**Student:** In the mushy zone of an Al–Si alloy, heat goes into raising the temperature and into melting. Do I have to recompute the equilibrium at neighbouring temperatures to get the apparent heat capacity?

**Lecturer:** Second derivatives of $G$ at one equilibrium suffice. Here are the premises. Pressure is fixed, and all quantities refer to one mole of alloy atoms. The Gibbs energy $G(T,x,q)$ depends on temperature $T>0$, overall Si mole fraction $x$ and a column $q$ of internal variables. It is twice continuously differentiable. Mass balance has already been used to eliminate dependent amounts, so the components of $q$ vary independently. Equilibrium is an interior minimum,

$$G_q(T,x,q^*)=0,\qquad H\equiv G_{qq}\ \text{positive definite}.$$

Subscripts denote partial derivatives. This $H$ is the constrained Hessian: it contains only variations that conserve mass.

**Student:** Why may I differentiate $q^*$ at all?

**Lecturer:** Since $H$ is invertible, the implicit function theorem gives a differentiable branch $q^*(T,x)$ near the equilibrium. Differentiate $G_q=0$ along it at fixed $x$, with $g\equiv G_{qT}$:

$$g+H\frac{dq^*}{dT}=0\quad\Rightarrow\quad \frac{dq^*}{dT}=-H^{-1}g .$$

**Student:** But $G$ is stationary in $q$. Shouldn't the motion of $q^*$ drop out?

**Lecturer:** It drops out of the first derivative. With $G_{\rm eq}(T,x)=G(T,x,q^*(T,x))$,

$$\frac{\partial G_{\rm eq}}{\partial T}=G_T+G_q^{\mathsf T}\frac{dq^*}{dT}=G_T .$$

But $G_T$ is still evaluated at the moving $q^*$, so one more derivative gives

$$\frac{\partial^2G_{\rm eq}}{\partial T^2}=G_{TT}+g^{\mathsf T}\frac{dq^*}{dT}=G_{TT}-g^{\mathsf T}H^{-1}g .$$

The entropy is $S=-G_T$. Heating at frozen $q$ gives $C_p^{\rm fr}=-TG_{TT}$, and heating along equilibrium gives $C_p^{\rm eq}=-T\,\partial^2G_{\rm eq}/\partial T^2$. Therefore

$$\boxed{C_p^{\rm eq}=C_p^{\rm fr}+T\,g^{\mathsf T}H^{-1}g\ \ge\ C_p^{\rm fr}}$$

The inequality holds because $H^{-1}$ is positive definite too. Equality requires $g=0$.

**Student:** And the curvature in composition?

**Lecturer:** Repeat the steps with $x$ in place of $T$. Stationarity gives $\partial G_{\rm eq}/\partial x=G_x$ and $\partial q^*/\partial x=-H^{-1}G_{qx}$, so

$$\boxed{\frac{\partial^2G_{\rm eq}}{\partial x^2}=G_{xx}-G_{xq}H^{-1}G_{qx}\ \le\ G_{xx}}$$

where $G_{xq}=G_{qx}^{\mathsf T}$. The right-hand expression is the Schur complement of $H$.

**Student:** Where is the latent heat in $g$?

**Lecturer:** The enthalpy is $h=G-TG_T$. Its derivative at equilibrium is $\lambda\equiv h_q=G_q-Tg=-Tg$. Hence

$$C_p^{\rm eq}-C_p^{\rm fr}=\frac{1}{T}\,\lambda^{\mathsf T}H^{-1}\lambda .$$

**Student:** Show me an actual mushy zone.

**Lecturer:** Take a model Al–Si alloy with two phases, a liquid and an fcc solid, both ideal solutions. The diamond phase is left out of the model. Let $q=(a,b)^{\mathsf T}$ be the moles of Al and Si in the liquid. The solid then holds $1-x-a$ and $x-b$. With

$$M(r,w)=r\ln\frac{r}{r+w}+w\ln\frac{w}{r+w},$$

the model is

$$G=\varphi(T)+a(L_{\rm Al}-Ts_{\rm Al})+b(L_{\rm Si}-Ts_{\rm Si})+RT\,[M(a,b)+M(1-x-a,\,x-b)] .$$

Here $L_i$ and $s_i$ are assumed constant enthalpies and entropies of transfer from pure fcc to pure liquid, with $s_{\rm Al}=L_{\rm Al}/T_{\rm Al}$ for an assumed Al melting temperature $T_{\rm Al}$. Both pure fcc components have Gibbs energy $\varphi$, with $-T\varphi''=c_0$, an assumed constant. Every other term is linear in $T$ at fixed $q$, so $C_p^{\rm fr}=c_0$.

**Student:** What is the equilibrium?

**Lecturer:** Because $\partial M/\partial r=\ln[r/(r+w)]$, and likewise for $w$, setting $G_a=G_b=0$ gives

$$1-x_L=\alpha(1-x_S),\qquad x_L=\beta x_S,$$

$$\alpha=e^{-(L_{\rm Al}-Ts_{\rm Al})/RT},\qquad \beta=e^{-(L_{\rm Si}-Ts_{\rm Si})/RT},$$

where $x_L$ and $x_S$ are the Si fractions of liquid and solid. Adding the two equations and then using mass balance for the liquid fraction $n=a+b$,

$$x_S=\frac{1-\alpha}{\beta-\alpha},\qquad n=\frac{x-x_S}{x_L-x_S}.$$

**Student:** Now the Hessian. Scaling a phase up at constant composition costs no curvature. Isn't $H$ singular?

**Lecturer:** Each phase's contribution is singular, but their sum is not. Differentiating $RTM$ twice for a phase with $N$ moles and Si fraction $\xi$ gives

$$\frac{RT}{N}\begin{pmatrix}\xi/(1-\xi)&-1\\-1&(1-\xi)/\xi\end{pmatrix}=c\,uu^{\mathsf T},\quad c=\frac{RT}{N\xi(1-\xi)},\quad u=\begin{pmatrix}\xi\\-(1-\xi)\end{pmatrix}.$$

The solid amounts depend on $q$ with a minus sign, which squares away. So

$$H=c_Lu_Lu_L^{\mathsf T}+c_Su_Su_S^{\mathsf T},$$

with $N=n$ for the liquid and $N=1-n$ for the solid. For $x_L\ne x_S$ the vectors $u_L,u_S$ are linearly independent. Then $y^{\mathsf T}Hy=c_L(u_L^{\mathsf T}y)^2+c_S(u_S^{\mathsf T}y)^2$ vanishes only for $y=0$, and $H$ is positive definite.

**Student:** Could the stationary point still be a merely local minimum?

**Lecturer:** Not in this model. The same sum of squares shows that $G$ is convex in $q$ wherever all four amounts are positive, so the stationary point is a global minimum over these two-phase states.

**Student:** Then invert $H$.

**Lecturer:** Write $\lambda=(L_{\rm Al},L_{\rm Si})^{\mathsf T}=v_Lu_L+v_Su_S$ and solve $Hy=\lambda$. Comparing coefficients gives $c_Lu_L^{\mathsf T}y=v_L$ and $c_Su_S^{\mathsf T}y=v_S$. Thus

$$\lambda^{\mathsf T}H^{-1}\lambda=\lambda^{\mathsf T}y=\frac{v_L^2}{c_L}+\frac{v_S^2}{c_S}.$$

To find $v_L$, multiply $\lambda$ by the row $(1-x_S,\ x_S)$. It annihilates $u_S$ and gives $x_L-x_S$ with $u_L$. The row $(1-x_L,\ x_L)$ annihilates $u_L$ and gives $x_S-x_L$ with $u_S$. Hence

$$v_L=\frac{\Lambda_S}{x_L-x_S},\qquad v_S=-\frac{\Lambda_L}{x_L-x_S},\qquad \Lambda_j=(1-x_j)L_{\rm Al}+x_jL_{\rm Si}.$$

Insert these and divide by $T$:

$$\boxed{C_p^{\rm eq}=c_0+\frac{n\,x_L(1-x_L)\Lambda_S^2+(1-n)\,x_S(1-x_S)\Lambda_L^2}{RT^2(x_L-x_S)^2}}$$

**Student:** Before the numbers, test the curvature formula. In a two-phase field $G_{\rm eq}$ should follow the common tangent, which is straight.

**Lecturer:** At fixed $q$, raising $x$ changes the solid amounts by $d=(-1,1)^{\mathsf T}$ per unit $x$, and $u_S^{\mathsf T}d=-1$. So $G_{xx}=c_S(u_S^{\mathsf T}d)^2=c_S$. Since $q$ enters the solid amounts with a minus sign, $G_{qx}=-c_Su_S(u_S^{\mathsf T}d)=c_Su_S$. Solving $Hy=c_Su_S$ gives $u_L^{\mathsf T}y=0$ and $u_S^{\mathsf T}y=1$, so $G_{xq}H^{-1}G_{qx}=c_Su_S^{\mathsf T}y=c_S$. The Schur complement is $c_S-c_S=0$: the equilibrium curve is straight although the frozen curvature is positive.

**Student:** Good. Numbers, please.

**Lecturer:** Choose $x=$ 0.05 and $T=$ 880 K. The assumed parameters are:

| Parameter | Assumed value |
|---|---|
| $T_{\rm Al}$ | 930 K |
| $L_{\rm Al}$ | 11 kJ/mol |
| $L_{\rm Si}$ | 10 kJ/mol |
| $s_{\rm Si}$ | 28 J/(mol K) |
| $c_0$ | 30 J/(mol K) |

The equilibrium equations give $x_S=$ 0.0120, $x_L=$ 0.0887 and $n=$ 0.495. Both phases are present, so the premises hold. The two terms of the boxed fraction contribute 128 and 18.8 J/(mol K), and

$C_p^{\rm eq}=$ 176 J/(mol K).

**Student:** I would rather trust the enthalpy itself.

**Lecturer:** Then use it as a check. Along equilibrium $G_q=0$, so $dh/dT=T\,dS/dT=C_p^{\rm eq}$. In the model the melting part of $h$ is $aL_{\rm Al}+bL_{\rm Si}$, with $a=n(1-x_L)$ and $b=nx_L$. Differentiating this expression through the explicit $x_S(T)$, $x_L(T)$ and $n(T)$ gives 146 J/(mol K), equal to the sum of the two terms above. Adding $c_0$ recovers the same apparent heat capacity, which is 5.88 times the frozen one in this model alloy.

How does the apparent heat capacity change across the mushy zone? The plot shows $C_p^{\rm eq}$, the first term of the boxed fraction (proportional to $n$) and the frozen value $c_0$ against temperature, with $x=$ 0.05 and the parameters of the table held fixed. $C_p^{\rm eq}$ stays above $c_0$ and rises steeply towards the liquidus, where the first term supplies most of it; near the solidus that term almost vanishes.

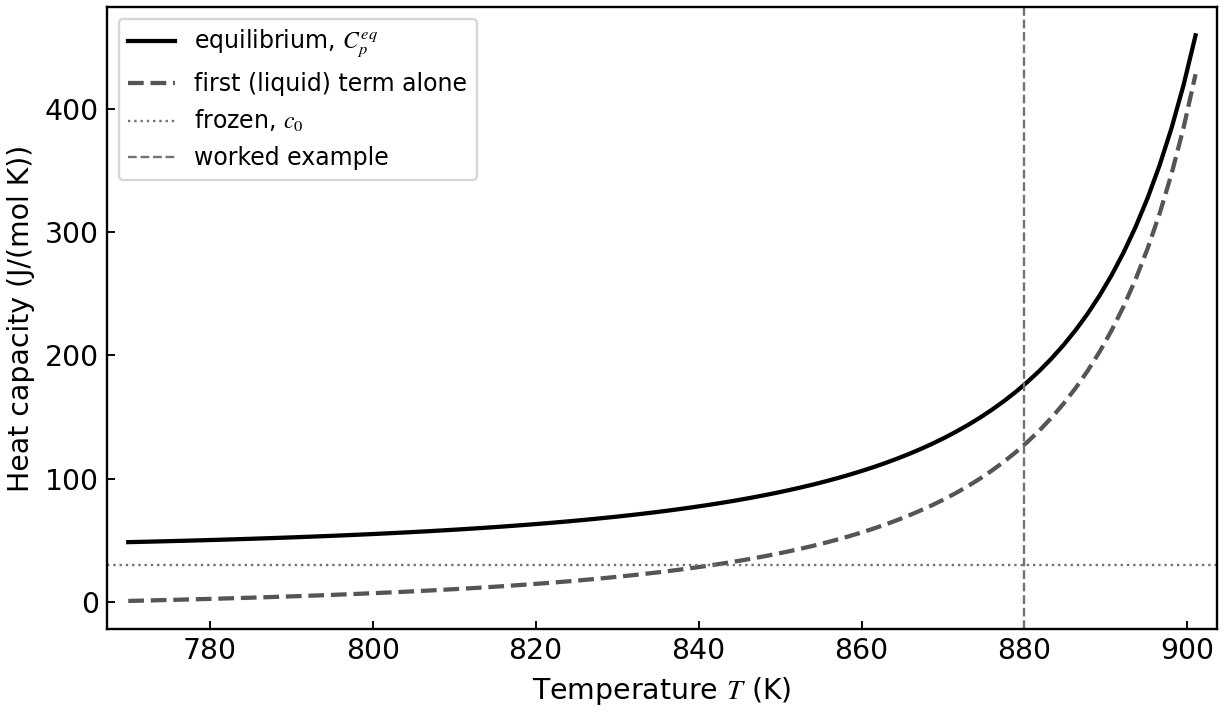

